# Coarsening exponents of self-similar coherent islands

## Statement

Coherent (dislocation-free) SiGe islands of one shape and one composition, which exchange atoms across a wetting layer at constant total volume, coarsen according to

$$r_*^{\,n}=r_0^{\,n}+\beta_n t,\qquad N=N_0\left(1+\frac{t}{t_0}\right)^{-3/n},\qquad t_0=\frac{r_0^{\,n}}{\beta_n}. \tag{1}$$

Here $r_*$ is the critical base radius, at which an island neither grows nor shrinks, and $N$ is the number of islands per unit area. Their values at $t=0$ are $r_0$ and $N_0$. The mean radius is a fixed multiple of $r_*$. The index $n$ is set by the step that limits the exchange.

| Limiting step | $n$ | Size for $t\gg t_0$ | Density for $t\gg t_0$ | Rate constant $\beta_n$ |
|---|---|---|---|---|
| Surface diffusion | 4 | $t^{1/4}$ | $t^{-3/4}$ | $\dfrac{27}{32}\dfrac{\Omega Dc_\infty\lambda}{\Lambda\tan\theta}$ |
| Attachment at the perimeter | 3 | $t^{1/3}$ | $t^{-1}$ | $\dfrac{8}{9}\dfrac{\Omega\kappa c_\infty\lambda}{\tan\theta}$ |

The symbols are defined in the premises below. The exponents rest on premises 1 to 7, and the rate constants on premise 8 as well. The misfit strain enters the rate constants through $c_\infty$ and leaves the exponents unchanged. If the diffusion logarithm $\Lambda$ is allowed to follow the growing island spacing, $t$ in the power laws of the first row is replaced by $t/\ln t$ at long times.

## Premises

1. **Shape and composition.** Each island is a coherent cone of base radius $r$ and fixed side angle $\theta$. It stands on a wetting layer of fixed thickness on a semi-infinite substrate. The alloy has one uniform, constant composition and is transported as a single species of atomic volume $\Omega$.

2. **Energy.** Elasticity is linear, with the same elastic constants in alloy and substrate. The island side and the wetting layer have constant surface energies $\gamma_f$ and $\gamma_w$, with $\gamma_f>\gamma_w\cos\theta$. Edge and apex energies and elastic interactions between islands are set to zero.

3. **Closed surface.** The temperature $T$ and the chlorine coverage are constant, and the ambient acts through the values of the surface energies and transport coefficients. No Si or Ge passes to or from the gas. Islands neither nucleate nor merge. The mobile atoms are left out of the volume balance, so the island volume per unit area, $H$, is constant.

4. **Transport.** The mobile atoms form an ideal two-dimensional gas of number density $c$, which diffuses quasi-stationarily with diffusivity $D$. The net attachment current per unit length of perimeter is $\kappa$ times the excess of the local density over its equilibrium value. The coefficient $\kappa$ is a velocity and does not depend on $r$.

5. **Mean field.** Every island sees the same density $\bar c(t)$ at a distance $L>r$ from its centre. The logarithm $\ln(L/r)$ is replaced by one constant $\Lambda$ for all islands.

6. **Weak capillarity.** The density in equilibrium with a very large island is $c_\infty$. The capillary length $\lambda$, defined in Eq. (3), is small compared with $r_*$, and the equilibrium density is taken to first order in $\lambda/r$ for all islands.

7. **Self-similarity.** From $t=0$ on, the normalised distribution $p(u)$ of the scaled radius $u=r/r_*$ does not depend on time. It occupies an interval that starts at $u=0$, and its third moment is finite.

8. **Upper end of the distribution.** At its upper end, $p(u)$ vanishes faster than any power of the distance from that end. This is the Lifshitz–Slyozov choice among the self-similar solutions.

Angle brackets denote averages over the islands, a dot denotes $d/dt$, and a prime denotes $d/du$.

## Derivation

### Step 1. Chemical potential of an island

The cone has height $r\tan\theta$ and volume

$$V=ar^3,\qquad a=\frac{\pi}{3}\tan\theta .$$

To find how its elastic energy scales, start from the state in which the substrate is unstrained and all of the alloy is strained uniformly to match it, with no traction on planes parallel to the surface. The energy of this state is proportional to the alloy volume. The state is in mechanical equilibrium except on the sloping side of the cone, where it leaves a traction that does not depend on $r$.

The relaxation field must cancel this traction. By premise 2 it is the field of a homogeneous elastic body, a half-space carrying a cone, and the single length in that problem is $r$. The relaxation strain is therefore a function of position divided by $r$, and its energy, a volume integral, is proportional to $r^3$. The chemical and elastic energies of the island thus add up to $wV$, where $w$ depends on misfit, shape and elastic constants but not on size.

The island also creates a side of area $\pi r^2/\cos\theta$ and covers an area $\pi r^2$ of wetting layer. Its energy is

$$E=wV+\pi r^2\left(\frac{\gamma_f}{\cos\theta}-\gamma_w\right).$$

Adding one atom adds the volume $\Omega$. With $dV/dr=\pi r^2\tan\theta$, the chemical potential is

$$\mu(r)=\Omega\,\frac{dE/dr}{dV/dr}=\Omega w+\frac{2\Omega\Gamma}{r},\qquad \Gamma=\frac{\gamma_f-\gamma_w\cos\theta}{\sin\theta}. \tag{2}$$

Premise 2 makes $\Gamma$ positive, so moving atoms from a smaller island to a larger one lowers the energy.

The chemical potential of the ideal gas of mobile atoms is $k_BT\ln c$ plus a constant. Equating it to $\mu(r)$ gives the Gibbs–Thomson relation, which premise 6 linearises:

$$c_{\rm eq}(r)=c_\infty e^{\lambda/r}\simeq c_\infty\left(1+\frac{\lambda}{r}\right),\qquad \lambda=\frac{2\Omega\Gamma}{k_BT}. \tag{3}$$

The size-independent term of Eq. (2) has gone into $c_\infty\propto\exp(\Omega w/k_BT)$. The strain energy thus multiplies the equilibrium densities of all islands by the same factor.

### Step 2. Current into an island

Let $\rho$ be the distance from the island centre and $c_p$ the density at the perimeter. The quasi-stationary diffusion equation is $\partial_\rho(\rho\,\partial_\rho c)=0$. Its solution with $c(r)=c_p$ and $c(L)=\bar c$ is

$$c(\rho)=c_p+(\bar c-c_p)\,\frac{\ln(\rho/r)}{\Lambda},$$

where $\Lambda$ stands for $\ln(L/r)$. The number of atoms that flow inward per unit time is $J=2\pi\rho D\,\partial_\rho c$. The same number must attach at the perimeter, so

$$J=\frac{2\pi D}{\Lambda}(\bar c-c_p)=2\pi r\kappa\,(c_p-c_{\rm eq}).$$

Solving each equality for its density difference and adding the two eliminates $c_p$:

$$J=\frac{2\pi(\bar c-c_{\rm eq})}{\Lambda/D+1/(\kappa r)}. \tag{4}$$

The denominator is the sum of a diffusion resistance and an attachment resistance. Their ratio is

$$\zeta=\frac{\kappa\Lambda r}{D}.$$

Diffusion limits the current for $\zeta\gg1$, and attachment limits it for $\zeta\ll1$. Each row of the table is obtained by keeping the corresponding resistance alone for all islands.

### Step 3. Growth law and critical radius

The mean density must exceed $c_\infty$, since otherwise every island would shrink and $H$ could not be constant. A positive radius $r_*$ can therefore be defined by $\bar c=c_\infty(1+\lambda/r_*)$. With Eq. (3),

$$\bar c-c_{\rm eq}=c_\infty\lambda\left(\frac1{r_*}-\frac1r\right)=\frac{c_\infty\lambda}{r}\left(\frac{r}{r_*}-1\right).$$

The volume balance of one island is $\pi r^2\tan\theta\;\dot r=\Omega J$. Inserting the two limits of Eq. (4) gives one form of growth law,

$$\dot r=\frac{K_n}{r^{\,n-1}}\left(\frac{r}{r_*}-1\right), \tag{5}$$

with $n=4$ for diffusion and $n=3$ for attachment, and

$$K_4=\frac{2\Omega Dc_\infty\lambda}{\Lambda\tan\theta},\qquad K_3=\frac{2\Omega\kappa c_\infty\lambda}{\tan\theta}. \tag{6}$$

The two indices differ by one because the attachment conductance is proportional to the perimeter, whereas the diffusion conductance $2\pi D/\Lambda$ does not contain $r$. In both cases islands larger than $r_*$ grow and smaller ones shrink.

An island disappears with zero volume, so constant $H$ requires $\langle r^2\dot r\rangle=0$. By Eq. (5) this is

$$\left\langle u^{\,3-n}(u-1)\right\rangle=0. \tag{7}$$

For attachment control it gives $r_*=\langle r\rangle$, the arithmetic mean. For diffusion control it gives $1/r_*=\langle1/r\rangle$, so that $r_*$ is the harmonic mean.

### Step 4. The exponents

Write $m_3=\langle u^3\rangle$, which is constant by premise 7. Conservation of volume then reads

$$H=a\,m_3\,N r_*^3,\qquad\text{so that}\qquad \frac{\dot N}{N}=-3\,\frac{\dot r_*}{r_*}. \tag{8}$$

By Eq. (5), the scaled radius of a given island changes at the rate

$$\dot u=\frac{K_n}{r_*^{\,n}}\,\frac{u-1}{u^{\,n-1}}-u\,\frac{\dot r_*}{r_*}.$$

Without nucleation or merging, the density $Np(u)$ obeys the continuity equation $\partial_t(Np)+\partial_u(\dot u\,Np)=0$. Inserting $\dot u$ and $\dot N$ and multiplying by $r_*^{\,n}/N$ gives

$$r_*^{\,n-1}\dot r_*\,\bigl[3p+(up)'\bigr]=K_n\left[\frac{u-1}{u^{\,n-1}}\,p\right]'. \tag{9}$$

Neither bracket depends on time. The left one cannot vanish identically, because that would require $p\propto u^{-4}$, which is not normalisable at $u=0$. The factor $r_*^{\,n-1}\dot r_*$ must therefore be constant. It is positive: subcritical islands dissolve and none are created, so $N$ falls and, by Eq. (8), $r_*$ rises.

Call this constant $K_n/\nu$, where $\nu$ is a positive pure number. Integration gives

$$r_*^{\,n}=r_0^{\,n}+\frac{nK_n}{\nu}\,t. \tag{10}$$

Together with $N\propto r_*^{-3}$ from Eq. (8), this is Eq. (1) with $\beta_n=nK_n/\nu$. For $t\gg t_0$ the size grows as $t^{1/n}$ and the density falls as $t^{-3/n}$. The exponents are $1/4$ and $-3/4$ for $n=4$, and $1/3$ and $-1$ for $n=3$. The value of $\nu$ was not needed to obtain them.

### Step 5. The rate constants

With $r_*^{\,n-1}\dot r_*=K_n/\nu$, Eq. (9) becomes

$$(gp)'=3p,\qquad g(u)=\nu\,\frac{u-1}{u^{\,n-1}}-u. \tag{11}$$

This is a linear first-order equation for the product $gp$. Its solution is

$$p=-\frac{3S}{g}=-S',\qquad S(u)=\exp\left[3\int_0^u\frac{dv}{g(v)}\right]. \tag{12}$$

Since $S(0)=1$, the distribution is normalised when $S$ vanishes at the upper end. Then $S(u)$ is the fraction of islands with scaled radius above $u$.

The function $g$ is negative for $u\le1$. For $u>1$ it has the sign of $\nu-u^n/(u-1)$. The quotient $u^n/(u-1)$ has its minimum where $n(u-1)=u$. The position and value of that minimum are

$$u_m=\frac{n}{n-1},\qquad \nu_m=\frac{n^n}{(n-1)^{n-1}}.$$

There are three cases.

- If $\nu<\nu_m$, then $g$ is negative everywhere and behaves as $-u$ at large $u$. Equation (12) gives $p\propto u^{-4}$ there, and $m_3$ diverges, contrary to premise 7.
- If $\nu>\nu_m$, then $g$ has a first, simple zero at some $u_1$, near which $S\propto(u_1-u)^{3/g'(u_1)}$. This solution obeys Eq. (10), but it ends as a power and is excluded by premise 8.
- If $\nu=\nu_m$, then $g$ has a double zero at $u_m$. The integral in Eq. (12) tends to minus infinity as $-1/(u_m-u)$, and $p$ vanishes faster than any power.

Premise 8 therefore selects $\nu=\nu_m$, and

$$\beta_n=\left(\frac{n-1}{n}\right)^{n-1}K_n,\qquad \beta_4=\frac{27}{64}K_4,\qquad \beta_3=\frac49K_3. \tag{13}$$

With Eq. (6), these are the rate constants of the table.

The solution also satisfies the constraint (7). Multiply Eq. (11) by $u^3$ and integrate by parts. The boundary term $u^3gp=-3u^3S$ vanishes at both ends, which leaves $-\langle u^2g\rangle=m_3$. Inserting $g$ cancels $m_3$ and gives $\nu\langle u^{3-n}(u-1)\rangle=0$.

### Step 6. The size distributions

The absolute density in Eq. (8) requires $m_3$ and hence $S$. For attachment control, $u_m=3/2$ and $\nu_m=27/4$. Factorising $g$ and expanding in partial fractions gives

$$\frac3g=-\frac{3u^2}{(u-\frac32)^2(u+3)}=-\frac{4/3}{u+3}-\frac{5/3}{u-\frac32}-\frac{3/2}{(u-\frac32)^2}.$$

Integration from zero yields, for $u<3/2$,

$$S_3=\left(\frac{3}{u+3}\right)^{4/3}\left(\frac{3}{3-2u}\right)^{5/3}\exp\left(-\frac{2u}{3-2u}\right).$$

For diffusion control, $u_m=4/3$ and $\nu_m=256/27$. With $Q=u^2+\frac83u+\frac{16}{3}$,

$$\frac3g=-\frac{3u^3}{(u-\frac43)^2Q}=-\frac{7/6}{u-\frac43}-\frac{2/3}{(u-\frac43)^2}-\frac{11}{12}\frac{Q'}{Q}-\frac{2}{9Q}.$$

Integration yields, for $u<4/3$,

$$S_4=\left(\frac{4}{4-3u}\right)^{7/6}\left(\frac{16}{3Q}\right)^{11/12}\exp\left[-\frac{3u}{2(4-3u)}-\frac{\phi(u)-\phi(0)}{6\sqrt2}\right],$$

where $\phi(u)=\arctan[(3u+4)/(4\sqrt2)]$.

The moments follow by quadrature of $\langle u^j\rangle=j\int_0^{u_m}u^{j-1}S\,du$. For attachment control, $\langle u\rangle=1$ and $m_3$ is 1.130. For diffusion control, $\langle u\rangle$ is 1.034 and $m_3$ is 1.176.

### Step 7. The diffusion logarithm

Now relax premise 5. Keep one $\Lambda$ for all islands, but set $\Lambda=\ln(L/r_*)$, where $L$ is the radius of the area available to each island, $\pi L^2N=1$. Equation (8) gives $L\propto r_*^{3/2}$, so

$$\Lambda=\frac12\ln\frac{a\,m_3\,r_*}{\pi H}=\Lambda_0+\frac12\ln\frac{r_*}{r_0}, \tag{14}$$

where $\Lambda_0$ is the initial value.

Under diffusion control, $\Lambda$ divides the growth rates of all islands by the same factor. The new time variable $s$, defined by $ds=\Lambda_0\,dt/\Lambda$, therefore restores Eq. (5) with a constant coefficient, and the distribution is unchanged. With $\beta_4$ evaluated at $\Lambda_0$, we have $d(r_*^4)=\beta_4\,ds$, or $\Lambda\,d(r_*^4)=\beta_4\Lambda_0\,dt$. Integration with Eq. (14) gives

$$r_*^4\left(\Lambda-\tfrac18\right)-r_0^4\left(\Lambda_0-\tfrac18\right)=\beta_4\Lambda_0\,t. \tag{15}$$

Taking logarithms shows that $\Lambda/\ln(t/t_0)\to1/8$ at long times. Hence $r_*\propto[t/\ln(t/t_0)]^{1/4}$ and $N\propto[t/\ln(t/t_0)]^{-3/4}$. The attachment law does not contain $\Lambda$ and acquires no such factor.

### Step 8. The role of the closed surface

Premise 3 is stronger than the absence of net etching. Suppose instead that atoms move between islands solely by etching and redeposition on their sides, with a net current per unit area proportional to $\mu_g-\mu(r)$, where $\mu_g$ is the chemical potential of the alloy in the gas. Let $\mu_g$ adjust so that the total volume stays constant, and write it as $\Omega w+2\Omega\Gamma/r_*$.

The side area is proportional to $r^2$, so $r^2\dot r\propto r^2(1/r_*-1/r)$. This is Eq. (5) with $n=2$, for which Step 4 gives $r_*\propto t^{1/2}$ and $N\propto t^{-3/2}$. Constant volume alone thus does not fix the exponents: those of the table belong to exchange across the wetting layer.

## Numerical illustration

Consider model SiGe islands annealed at 900 K in a chlorine-bearing ambient that removes and deposits no material. At $t=0$ they have the self-similar distribution, with $r_0$ = 20 nm and $H$ = 0.1 nm. The following are assumed parameters, and the results belong to this model:

- side slope $\tan\theta$ = 0.4;
- surface energies $\gamma_f=\gamma_w$ = 1 J/m²;
- atomic volume $\Omega$ = 0.02 nm³;
- diffusivity on the chlorinated surface $D$ = 10⁻⁶ cm²/s;
- equilibrium density $c_\infty$ = 10¹² cm⁻²;
- attachment coefficient $\kappa$ = 10 cm/s for an open perimeter (case A), or 0.005 cm/s for a perimeter largely blocked by chlorine (case B).

Equations (2) and (3) give $\Gamma$ = 0.193 J/m² and $\lambda$ = 0.620 nm. The ratio $\lambda/r_0$ is 0.031, in accord with premise 6. The mobile atoms hold a volume equal to the fraction 0.0021 of $H$, in accord with premise 3. Equation (14), with the $m_3$ of diffusion control, gives $\Lambda_0$ = 1.72, which is taken as the constant $\Lambda$.

In case A, $\zeta$ is 34 at $r_0$ and increases with radius, so diffusion limits. Equations (6) and (13) give $\beta_4$ = 1.52 × 10⁴ nm⁴/s and $t_0$ = 10.5 s. The time $L^2/D$ for diffusion across the initial spacing is 1.3 × 10⁻⁴ s, far shorter than $t_0$, in accord with premise 4.

In case B, $\zeta$ is 0.050 for the largest island present after 3600 s, so attachment limits throughout that interval. Here $\beta_3$ = 13.8 nm³/s and $t_0$ = 581 s.

Equations (1) and (8) then give the following values. The initial densities differ because $m_3$ differs between the two distributions.

| $t$ (s) | A: $r_*$ (nm) | A: $N$ (cm⁻²) | B: $r_*$ (nm) | B: $N$ (cm⁻²) |
|---|---|---|---|---|
| 0 | 20 | 2.54 × 10⁹ | 20 | 2.64 × 10⁹ |
| 600 | 55.2 | 1.21 × 10⁸ | 25.3 | 1.30 × 10⁹ |
| 3600 | 86.0 | 3.19 × 10⁷ | 38.6 | 3.67 × 10⁸ |

If $\Lambda$ follows the spacing in case A, it rises to 2.42 by the final time. Equation (15) then gives a smaller critical radius, 80.1 nm, and Eq. (8) a density of 3.95 × 10⁷ cm⁻².

At constant $\Lambda$, Eq. (1) gives the logarithmic slope $d\ln r_*/d\ln t=t/[n(t+t_0)]$. At 3600 s it is 0.249 in case A and 0.287 in case B, approaching $1/4$ and $1/3$ from below. The density slopes are $-3$ times these values. The blocked perimeter thus gives the larger exponent, although its islands remain the smaller ones at both tabulated times.

A bend near $t_0$, at 10.5 s in case A and 581 s in case B, takes each curve of $r_*$ against $t$ from the plateau at $r_0$ = 20 nm into a nearly straight rise on logarithmic axes. With the parameters above, Eq. (1) makes case B start later but climb more steeply, its slope tending to $1/3$ against $1/4$ in case A. When $\Lambda$ follows the spacing, Eq. (15), the curve of case A falls gradually below that for constant $\Lambda$.

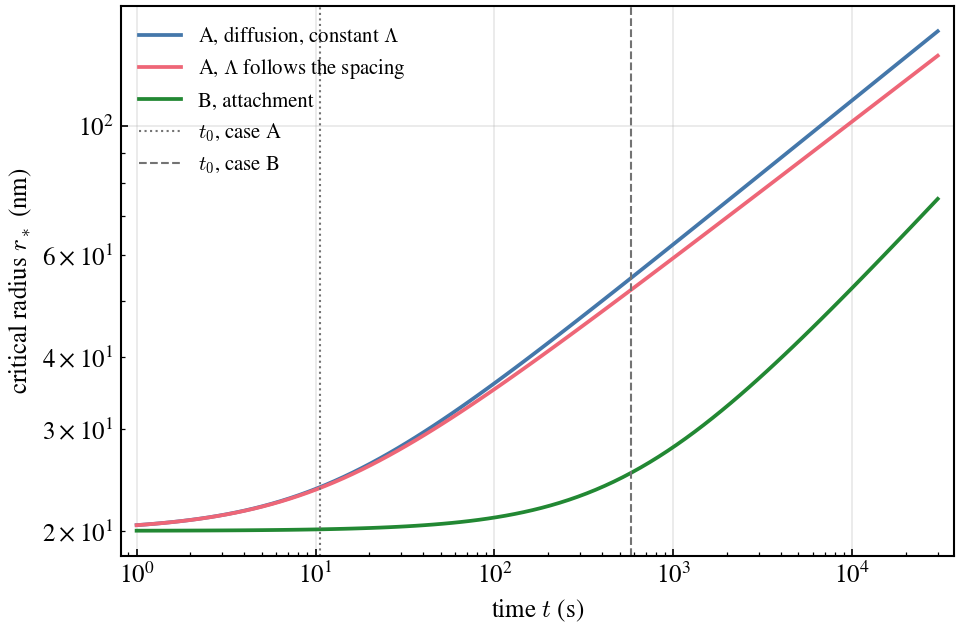

